# How much more easily does an electron tunnel at three times the voltage?

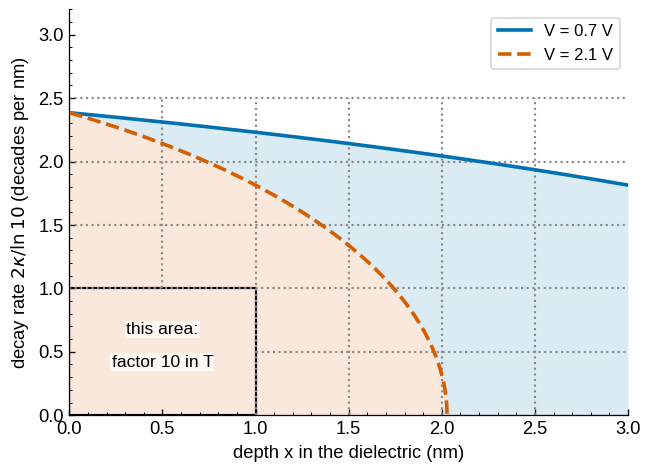

An electron enters a 3 nm insulating layer, with properties close to those of zirconium oxide, from the left. It has too little energy to climb over the barrier, so it must tunnel. By what factor does its chance $T$ of getting through rise when the voltage $V$ across the layer goes from 0.7 V to 2.1 V?

**What to measure.** Inside the barrier the electron's wave fades as $e^{-\kappa x}$, and the probability, its square, as $e^{-2\kappa x}$. The vertical axis gives this fading in powers of ten per nanometre. Height times width is therefore a number of powers of ten, as the outlined square shows. The area under each curve gives the whole loss for that voltage, so the blue area between the curves is the gain we want.

**Reading.** Cut the layer into three strips, each 1 nm wide, and take the height of the blue area in the middle of each strip:

- At $x = 0.5$ nm the curves are about 0.15 apart.
- At $x = 1.5$ nm, read the gap yourself and call it $g$.
- At $x = 2.5$ nm the blue area reaches down to the axis, and its height is about 1.95.

Since each strip is 1 nm wide, the area is simply

$$0.15 + g + 1.95 = 2.1 + g.$$

Your $g$ should bring the total close to 2.9. The transmission then rises by a factor of $10^{2.9} \approx 800$.

**Uncertainty.** Each gap can be read to about 0.05. If all three readings err in the same direction, the total is off by 0.15, which puts the factor between about 560 and 1100. A small slip on the axis becomes a large one in $T$, because the area sits in the exponent.

The strips add an error of their own. The dashed curve bends downwards ever more steeply, so the gap in the middle of the second strip is a little smaller than the average gap there. Reading at 1.25 and 1.75 nm instead raises the total by roughly 0.05. The upper part of the range is thus the more likely one.

**Where the gain comes from.** Both curves start at the same height: at the entrance, the extra voltage changes nothing. Compare your $g$ with the third strip, which alone supplies about two thirds of the powers of ten. There the dashed curve has already ended. At 2.1 V the barrier's edge has sunk below the electron's energy before the far side of the layer, and the rest of the way costs no tunnelling at all. The higher voltage helps mostly by making the barrier shorter.

The calculation follows an electron at the emitter's Fermi level, the top of the filled states at low temperature. The factor applies to that energy; a current would add up electrons of many energies.

Timing: the calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
